# Margin comments on the Schawlow–Townes linewidth

**The statement under comment.** A single-mode laser above threshold holds a mean number $P\gg1$ of photons, and spontaneous emission enters the mode at the rate $R_{sp}$. Its phase diffuses as

$$\langle\Delta\phi^2(t)\rangle=\frac{R_{sp}\,t}{2P},$$

and the full width at half maximum (FWHM) of its spectrum, in ordinary frequency, is

$$\Delta\nu_{ST}=\frac{R_{sp}}{4\pi P}=\frac{\pi h\nu\,n_{sp}(\Delta\nu_c)^2}{P_{out}} .$$

Here $P_{out}$ is the output power, $\nu$ the laser frequency, $\Delta\nu_c$ the linewidth of the cavity without gain, and $n_{sp}$ the spontaneous emission factor defined in comment 5.

**Premises.**

- The field is proportional to $\mathrm{Re}[\beta(t)e^{-2\pi i\nu t}]$, with the phasor $\beta$ scaled so that $|\beta|^2$ is the photon number.
- Spontaneous emissions are independent events at constant rate $R_{sp}$. Each adds to $\beta$ a phasor of length 1 whose direction is uniformly random.
- Between events, gain and loss multiply $\beta$ by a positive real factor. They change its length and leave its phase alone.
- Above threshold, gain saturation returns the length to $\sqrt P$ before the next kick is counted.
- The gain follows the field without delay, and loss acts evenly in time at the rate $1/\tau_p$ per photon.

Results above threshold are to leading order in $1/P$.

## 1. "Each kick has length one"

Let a kick make the angle $\theta$ with $\beta$. The new photon number is

$$|\sqrt P+e^{i\theta}|^2=P+2\sqrt P\cos\theta+1 .$$

The cosine averages to zero over $\theta$, so the mean gain is one photon per event. Unit length is therefore the length that makes the kicks agree with a spontaneous rate of $R_{sp}$ photons per unit time.

## 2. "The phase performs a random walk"

One kick turns the phasor by

$$\delta\phi=\arctan\frac{\sin\theta}{\sqrt P+\cos\theta}=\frac{\sin\theta}{\sqrt P}+O\!\left(\frac1P\right).$$

Replacing $\theta$ by $-\theta$ reverses $\delta\phi$, so all odd moments vanish. Since $\sin^2\theta$ averages to $1/2$,

$$\langle\delta\phi^2\rangle=\frac1{2P}$$

to leading order. The factor $1/2$ is the share of the kick that points across the phasor.

Saturation removes the change of length and keeps the change of phase. Successive steps are thus independent and identically distributed. With zero mean, their cross terms average to zero and their mean squares add. In a time $t$ there are on average $R_{sp}t$ steps, which gives $\langle\Delta\phi^2(t)\rangle=R_{sp}t/(2P)$.

## 3. "Hence the field correlation is exponential"

No Gaussian assumption is needed here. With the length fixed at $\sqrt P$, the normalized correlation for $t\ge0$ is

$$g(t)=\frac{\langle\beta^*(0)\beta(t)\rangle}{P}=\langle e^{i\Delta\phi(t)}\rangle .$$

Let $q=\langle e^{i\delta\phi}\rangle$ be the average for one step. After $n$ independent steps the average is $q^n$. The number of steps is Poisson distributed with mean $m=R_{sp}t$, so

$$g(t)=\sum_{n=0}^{\infty}e^{-m}\frac{m^n}{n!}q^n=e^{-m(1-q)} .$$

The odd moments vanish and the fourth moment is of order $1/P^2$. Expanding the exponential in $q$ therefore gives

$$1-q=\frac{\langle\delta\phi^2\rangle}{2}+O\!\left(\frac1{P^2}\right)=\frac1{4P}+O\!\left(\frac1{P^2}\right).$$

To leading order in the decay rate,

$$g(t)=e^{-D|t|},\qquad D=\frac{R_{sp}}{4P},$$

where negative times follow from $g(-t)=g^*(t)$.

## 4. "Hence the width is $R_{sp}/(4\pi P)$"

Take the initial phase as uniformly distributed, so that the field is stationary. The Wiener–Khinchin theorem then gives the spectrum at the offset $f$ from the laser frequency:

$$S(f)=\int_{-\infty}^{\infty}g(t)e^{2\pi ift}\,dt=2\int_0^\infty e^{-Dt}\cos(2\pi ft)\,dt=\frac{2D}{D^2+4\pi^2f^2}.$$

Its peak is $2/D$, and it falls to half of this at $f=\pm D/(2\pi)$. The FWHM is the distance between these two points:

$$\Delta\nu_{ST}=\frac D\pi=\frac{R_{sp}}{4\pi P}.$$

## 5. "Above threshold, $R_{sp}=n_{sp}/\tau_p$"

Let the medium emit into the mode at the rate $e_{21}(P+1)$ and absorb from it at the rate $e_{12}P$. The term without $P$ is spontaneous emission, so $R_{sp}=e_{21}$. The net gain per photon is $G=e_{21}-e_{12}$, taken positive. Define

$$n_{sp}=\frac{e_{21}}{e_{21}-e_{12}},\qquad\text{so that}\qquad R_{sp}=n_{sp}G .$$

With the gain at its steady value, the photon balance reads

$$0=\left(G-\frac1{\tau_p}\right)P+n_{sp}G\quad\Longrightarrow\quad G\tau_p=\frac1{1+n_{sp}/P}.$$

For $P\gg n_{sp}$ the leading order is $G=1/\tau_p$, hence $R_{sp}=n_{sp}/\tau_p$.

## 6. "In terms of output power"

For pure output loss, every photon lost from the mode joins the output beam:

$$P_{out}=\frac{h\nu P}{\tau_p}\quad\Longrightarrow\quad P=\frac{P_{out}\tau_p}{h\nu}.$$

Without gain the photon number decays as $e^{-t/\tau_p}$ and the amplitude as $e^{-t/(2\tau_p)}$. The squared Fourier transform of this amplitude is proportional to

$$\frac1{(1/2\tau_p)^2+4\pi^2f^2},$$

whose FWHM is $\Delta\nu_c=1/(2\pi\tau_p)$. Substitution of $R_{sp}$, $P$ and $1/\tau_p=2\pi\Delta\nu_c$ gives

$$\Delta\nu_{ST}=\frac{n_{sp}h\nu}{4\pi\tau_p^2P_{out}}=\frac{\pi h\nu\,n_{sp}(\Delta\nu_c)^2}{P_{out}} .$$

## 7. "Below threshold the width is twice this"

Now drop saturation: $G$ is constant and $\gamma=1/\tau_p-G$ is positive. Between kicks $\beta$ decays as $e^{-\gamma t/2}$. Kicks of independent directions have no mean cross terms, so the mean photon number is the sum of what remains of past kicks:

$$P=R_{sp}\int_0^\infty e^{-\gamma s}\,ds=\frac{R_{sp}}\gamma .$$

Kicks after time zero are uncorrelated with $\beta(0)$ and have zero mean. They drop out of the correlation, leaving $g(t)=e^{-\gamma|t|/2}$. Comment 4 applies with $D$ replaced by $\gamma/2$:

$$\Delta\nu_{lin}=\frac{\gamma}{2\pi}=\frac{R_{sp}}{2\pi P}.$$

At equal $R_{sp}/P$ this is twice the width above threshold. With $R_{sp}=n_{sp}G$ and pure output loss, it becomes

$$\Delta\nu_{lin}=\frac{2\pi h\nu\,n_{sp}(\Delta\nu_c)^2}{P_{out}}\,G\tau_p .$$

The origin of the factor 2 shows in the mean squared displacement of the phasor. In both cases $g$ is real, and

$$\langle|\beta(t)-\beta(0)|^2\rangle=2P\,[1-g(t)] .$$

At short times this grows as $R_{sp}t$ in the linear amplifier and as $R_{sp}t/2$ in the saturated laser. Per kick, the first value is $\cos^2\theta+\sin^2\theta=1$. The second is the average of $\sin^2\theta$ alone, because saturation has cancelled the part along the phasor.

The plot below compares the two spectra at equal $R_{sp}/P$, each divided by its peak value; only positive offsets are drawn, since both spectra are even in $f$. The linear amplifier reaches half maximum at twice the offset of the saturated laser, so its full width is also twice as large.

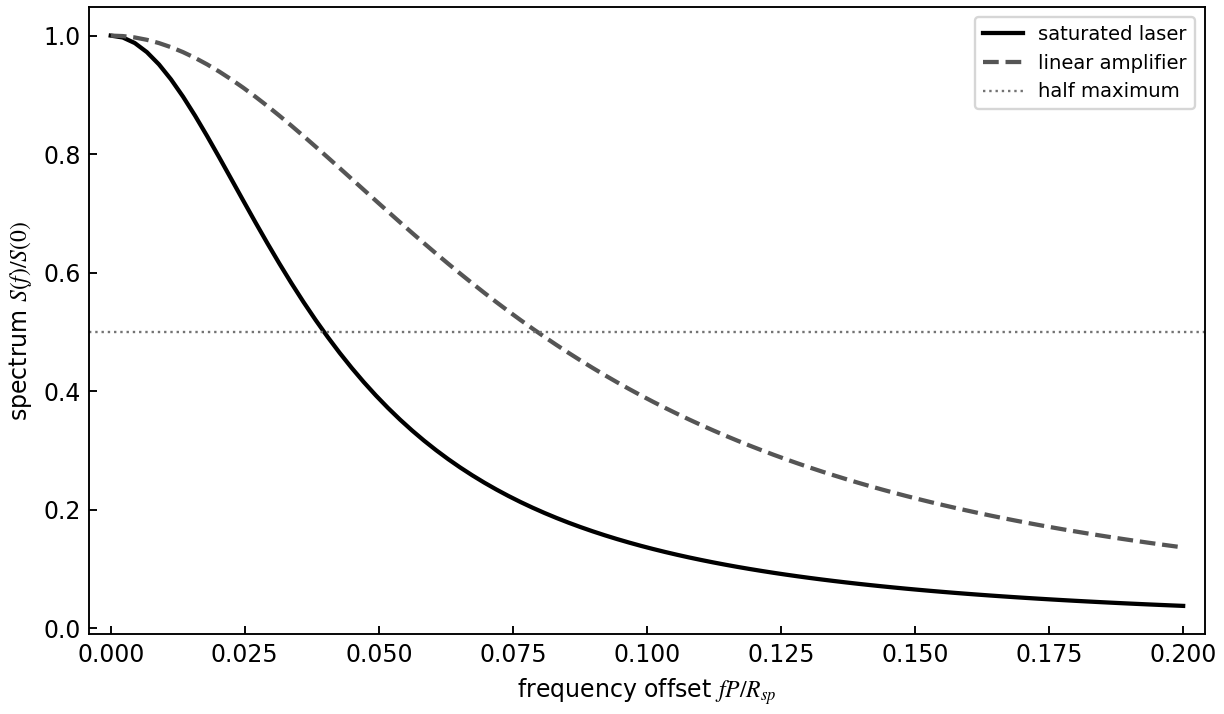

## 8. A CO$_2$ laser in numbers

Take a wavelength of 10.6 μm, a cavity length $L$ of 1 m and an output of 5 W. The model cavity is assumed to have refractive index 1, one perfect mirror and an output mirror of assumed reflectance $\mathcal R$ = 0.9. The spontaneous emission factor is assumed to be $n_{sp}$ = 1.5.

A round trip lasts $2L/c$ and leaves the fraction $\mathcal R$ of the photons. Setting $e^{-2L/(c\tau_p)}=\mathcal R$ gives

$$\tau_p=\frac{2L}{c\ln(1/\mathcal R)} .$$

| Quantity | Value |
|---|---|
| Photon energy $h\nu$ | 1.87 × 10⁻²⁰ J |
| Photon lifetime $\tau_p$ | 63.3 ns |
| Cavity linewidth $\Delta\nu_c$ | 2.51 MHz |
| Photon number $P$ | 1.69 × 10¹³ |
| Spontaneous rate $R_{sp}$ | 2.37 × 10⁷ s$^{-1}$ |

The ratio $n_{sp}/P$ is 8.88 × 10⁻¹⁴, so the condition of comment 5 is met. The linewidth of the model laser is

$$\Delta\nu_{ST}=\frac{\pi h\nu\,n_{sp}(\Delta\nu_c)^2}{P_{out}}$$

which equals **1.12 × 10⁻⁷ Hz**. In a time of 1 s its phase wanders by a root-mean-square angle of 8.37 × 10⁻⁴ rad.